# Will damping in a bcc iron layer go up or down if I change its temperature, purity or bands?

**Question.** I am modelling the free layer of a magnetic memory cell as bulk bcc iron at 300 K, with Gilbert damping from the torque-correlation formula. One part of that formula grows with the electron lifetime $\tau$ and the other part shrinks, so I can't guess the sign of a change. What happens to $\alpha$ if I

1. cool the layer to 100 K,
2. heat it to 600 K,
3. add impurities at 300 K,
4. add the same impurities at 100 K,
5. move the bands that couple to each other further apart?

I would like to see the reasoning first, and then numbers.

---

**Answer.** In the model below, cooling more than doubles $\alpha$ and heating to 600 K raises it slightly. The added impurities lower it slightly at 300 K and to less than half at 100 K. Wider band spacing lowers it. The first four signs follow from two quantities: the intraband share of the damping, and the factor by which the level width changes. The fifth follows because the interband part shrinks as the spacing grows.

## The damping formula

Let $\mathbf m$ be the unit vector of the magnetisation, $M_s$ its magnitude, $\gamma=g\mu_B/\hbar>0$, and $-M_s\,\mathbf m\cdot\mathbf B$ the magnetic energy density. The Landau–Lifshitz–Gilbert equation is

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m}.$$

It gives the dissipated power per volume as $M_s\mathbf B\cdot\dot{\mathbf m}=(\alpha M_s/\gamma)\,|\dot{\mathbf m}|^2$. To find $\alpha$, compute the power that the electrons absorb and compare.

Take $\mathbf m$ near a fourfold axis and let it swing by a small angle $\theta=\theta_0\cos\omega t$. Use spin axes that turn with $\mathbf m$, and an exchange field of fixed size that follows $\mathbf m$. Then $\theta$ enters the one-electron Hamiltonian $H$ through spin–orbit coupling. The turning axes add a term proportional to $\dot\theta$, which carries an extra factor $\omega$ and drops out of the leading low-frequency power.

The perturbation is $\theta(t)\,\partial H/\partial\theta$. Give each state $n$ at wavevector $\mathbf k$ a spectral function $A_n(\varepsilon)$ with $\int A_n\,d\varepsilon=1$, and leave out vertex corrections. The golden rule then gives the absorbed power per volume

$$P=\frac1V\sum_{\mathbf k nm}\frac{2\pi}{\hbar}\frac{\theta_0^2}{4}\left|\langle n|\tfrac{\partial H}{\partial\theta}|m\rangle\right|^2\hbar\omega\int d\varepsilon\,A_n(\varepsilon)A_m(\varepsilon+\hbar\omega)\,[f(\varepsilon)-f(\varepsilon+\hbar\omega)].$$

For $\omega\to0$ the bracket becomes $\hbar\omega\,(-\partial f/\partial\varepsilon)$. The mean of $\dot\theta^2$ is $\omega^2\theta_0^2/2$, so equating the two powers yields Kamberský's formula:

$$\alpha=\frac{\pi\hbar\gamma}{M_sV}\sum_{\mathbf k nm}\left|\langle n|\tfrac{\partial H}{\partial\theta}|m\rangle\right|^2\int d\varepsilon\left(-\frac{\partial f}{\partial\varepsilon}\right)A_nA_m .$$

The sum runs over ordered pairs and includes $n=m$.

## Why the two parts respond oppositely

Let all states have Lorentzian spectral functions of full width $w=\hbar/\tau$. Two overlaps are needed:

$$\int A_n^2\,d\varepsilon=\frac{1}{\pi w},\qquad \int A_nA_m\,d\varepsilon=\frac1\pi\,\frac{w}{\Delta^2+w^2},$$

where $\Delta$ is the spacing of the two levels at the same $\mathbf k$.

**Intraband, $n=m$.** By the Hellmann–Feynman theorem the diagonal element for a nondegenerate level is $\partial\varepsilon_n/\partial\theta$. If $-\partial f/\partial\varepsilon$ varies little over $w$, the first overlap gives

$$\alpha_{\rm intra}=\frac{\gamma\tau}{M_sV}\sum_{\mathbf k n}\left(\frac{\partial\varepsilon_n}{\partial\theta}\right)^2\left(-\frac{\partial f}{\partial\varepsilon_n}\right).$$

This is the breathing-Fermi-surface result, and a second argument shows its mechanism. The levels move as $\mathbf m$ turns, and the occupations follow late. For $\omega\tau\ll1$ the lag is $\tau(-\partial f/\partial\varepsilon)(\partial\varepsilon/\partial\theta)\dot\theta$. Multiplied by the level's speed $(\partial\varepsilon/\partial\theta)\dot\theta$, it gives the same power. A longer lifetime means a longer lag and more damping.

**Interband, $n\ne m$.** Two separated levels overlap through their broadened tails. For $w\ll\Delta$ the overlap is proportional to $w$, hence to $1/\tau$. More scattering means more damping.

## A model with iron's moment and Debye temperature

Let the density of states $D$ per atom, the mean square $p^2$ of $\partial\varepsilon/\partial\theta$, and the sum $q^2$ of squared interband elements per state all be independent of energy, with one spacing $\Delta$. The integral over level positions then gives the overlaps above without any condition on $w/k_BT$, and $\int(-\partial f/\partial\varepsilon)\,d\varepsilon=1$. With the moment per atom $\mu$ in place of $M_s$ times the atomic volume,

$$\alpha=\frac{g\mu_B}{\mu}\,D\left[\frac{p^2}{w}+\frac{q^2w}{\Delta^2+w^2}\right].$$

Temperature now acts through $w$. For a level at the Fermi energy, with rates that add and an electron–phonon coupling function $\lambda x^2$ up to the Debye cutoff $x=1$,

$$w(T)=w_i+4\pi\lambda k_B\Theta_D\int_0^1\frac{x^2\,dx}{\sinh(x\Theta_D/T)} .$$

I use this width for all states. The integrand grows with $T$ at every $x$, so $w$ does too. For $T\gg\Theta_D$ the phonon part tends to $2\pi\lambda k_BT$.

The inputs are:

- **Compiled values for bcc iron:** $\mu=$ 2.13 $\mu_B$ per atom (spin moment, Ekholm 2018) and $\Theta_D=$ 470 K (Wikipedia). I hold $\mu$ fixed. All temperatures here lie below the compiled Curie temperature of 1043 K (Brännvall 2024).
- **Assumed electronic parameters:** $g=$ 2, $D=$ 1 per eV and atom, $p=$ 6 meV, $q=$ 60 meV, $\Delta=$ 400 meV.
- **Assumed scattering parameters:** $\lambda=$ 0.2 and impurity width $w_i=$ 5 meV.

The resulting values of $\alpha$ therefore belong to the model.

## First by reasoning

Let $s$ be the intraband share of $\alpha$ before the change, and let $w$ be multiplied by $\rho$. As long as $w\ll\Delta$, the intraband part is divided by $\rho$ and the interband part is multiplied by it:

$$\frac{\alpha'}{\alpha}\approx\frac{s}{\rho}+(1-s)\rho,\qquad \frac{\alpha'}{\alpha}-1\approx(\rho-1)\left[(1-s)-\frac{s}{\rho}\right].$$

The second form shows the sign. When $s>1/2$, $\alpha$ falls if $\rho$ lies between 1 and $s/(1-s)$. It rises if $\rho$ lies outside that interval.

At 300 K the model gives $w=$ 31.9 meV and $s=$ 0.613, so the turning value is $s/(1-s)=$ 1.58.

1. **Cooling to 100 K.** The width shrinks, with $\rho=$ 0.267. This is below 1, so $\alpha$ rises. The occupations lag longer, and the intraband part is the larger one to begin with.
2. **Heating to 600 K.** Here $\rho=$ 2.09, beyond the turning value. The intraband loss is outweighed by the interband gain, so $\alpha$ rises again.
3. **Impurities at 300 K.** Let the impurity width go from 5 to 20 meV. Then $\rho=$ 1.47, just short of the turning value. The two parts nearly compensate, and $\alpha$ falls slightly.
4. **The same impurities at 100 K.** The cold layer has $s=$ 0.957, so its turning value is 22.0. The added width gives $\rho=$ 2.76, well inside the interval. The intraband part dominates, and $\alpha$ falls strongly.
5. **Wider spacing at 300 K.** Let $\Delta$ go from 400 to 500 meV with everything else fixed. The intraband part stays put and the interband part shrinks roughly as $1/\Delta^2$. So $\alpha'/\alpha\approx s+(1-s)(\Delta/\Delta')^2$, a decrease.

## Then by calculation

The last two columns use the full model expression, including $w^2$ in the interband denominator. Each ratio compares the state after the change with the state before it. The starting value at 300 K is $10^3\alpha=$ 1.73.

| Change | New $w$ (meV) | Estimated $\alpha'/\alpha$ | New $10^3\alpha$ | Calculated $\alpha'/\alpha$ |
|---|---:|---:|---:|---:|
| Cool to 100 K | 8.53 | 2.40 | 4.14 | 2.40 |
| Heat to 600 K | 66.8 | 1.10 | 1.88 | 1.09 |
| Impurities at 300 K | 46.9 | 0.986 | 1.70 | 0.982 |
| Impurities at 100 K | 23.5 | 0.467 | 1.93 | 0.466 |
| Wider spacing at 300 K | 31.9 | 0.861 | 1.49 | 0.861 |

The estimates have the right sign in every row and agree with the full ratios to within 3 percent. For heating, the estimate is too high because the interband part grows more slowly than $w$ once $w^2$ counts beside $\Delta^2$.

## Where is the minimum, and must there be one?

Rows 1 and 2 both show an increase because there is a minimum between the two end temperatures. Put $y=w/\Delta$ and $r=q^2/p^2$. Setting $d\alpha/dw=0$ gives

$$(1+y^2)^2=r\,y^2(1-y^2),$$

$$y^2=\frac{r-2\mp\sqrt{r(r-8)}}{2(1+r)} .$$

For $r>8$ there are two positive solutions. Since $\alpha$ falls from infinity as $w$ grows from zero, the smaller solution is a minimum and the larger one a maximum. The assumed elements give $r=$ 100, which puts the minimum at $w=$ 40.6 meV. The widths at 300 K and 600 K lie on either side of it, so heating from 300 K first lowers $\alpha$ and then raises it.

The minimum arises where the falling intraband part and the rising interband part balance in slope, as the plot of both parts and their sum against $w$ shows for $p=$ 6 meV, $q=$ 60 meV and $\Delta=$ 400 meV, with $g$, $D$ and $\mu$ as above. The vertical lines mark the widths at 100 K, 300 K and 600 K for $w_i=$ 5 meV. At the first, the total is almost all intraband; at the last, the interband part is the larger one.

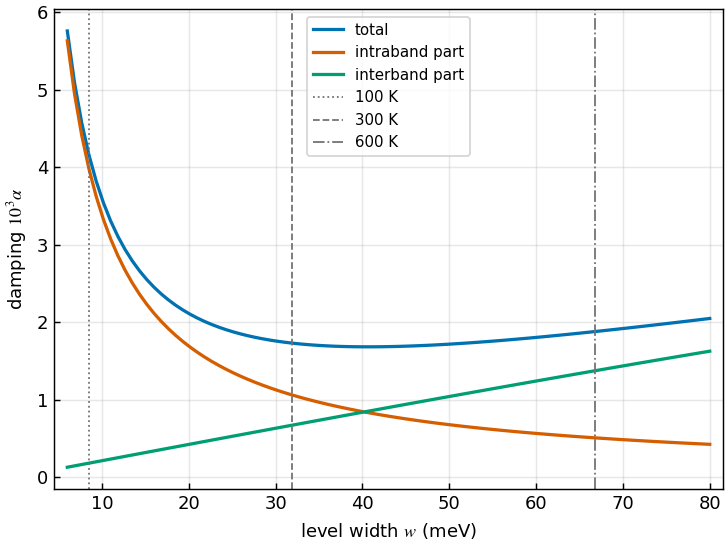

For $r\le8$ there is no minimum. The interband part still grows as $1/\tau$ at small $w$, but it never outpaces the intraband decrease. With such matrix elements, change 2 would have the opposite sign: heating would lower $\alpha$ throughout, because $w$ increases with temperature.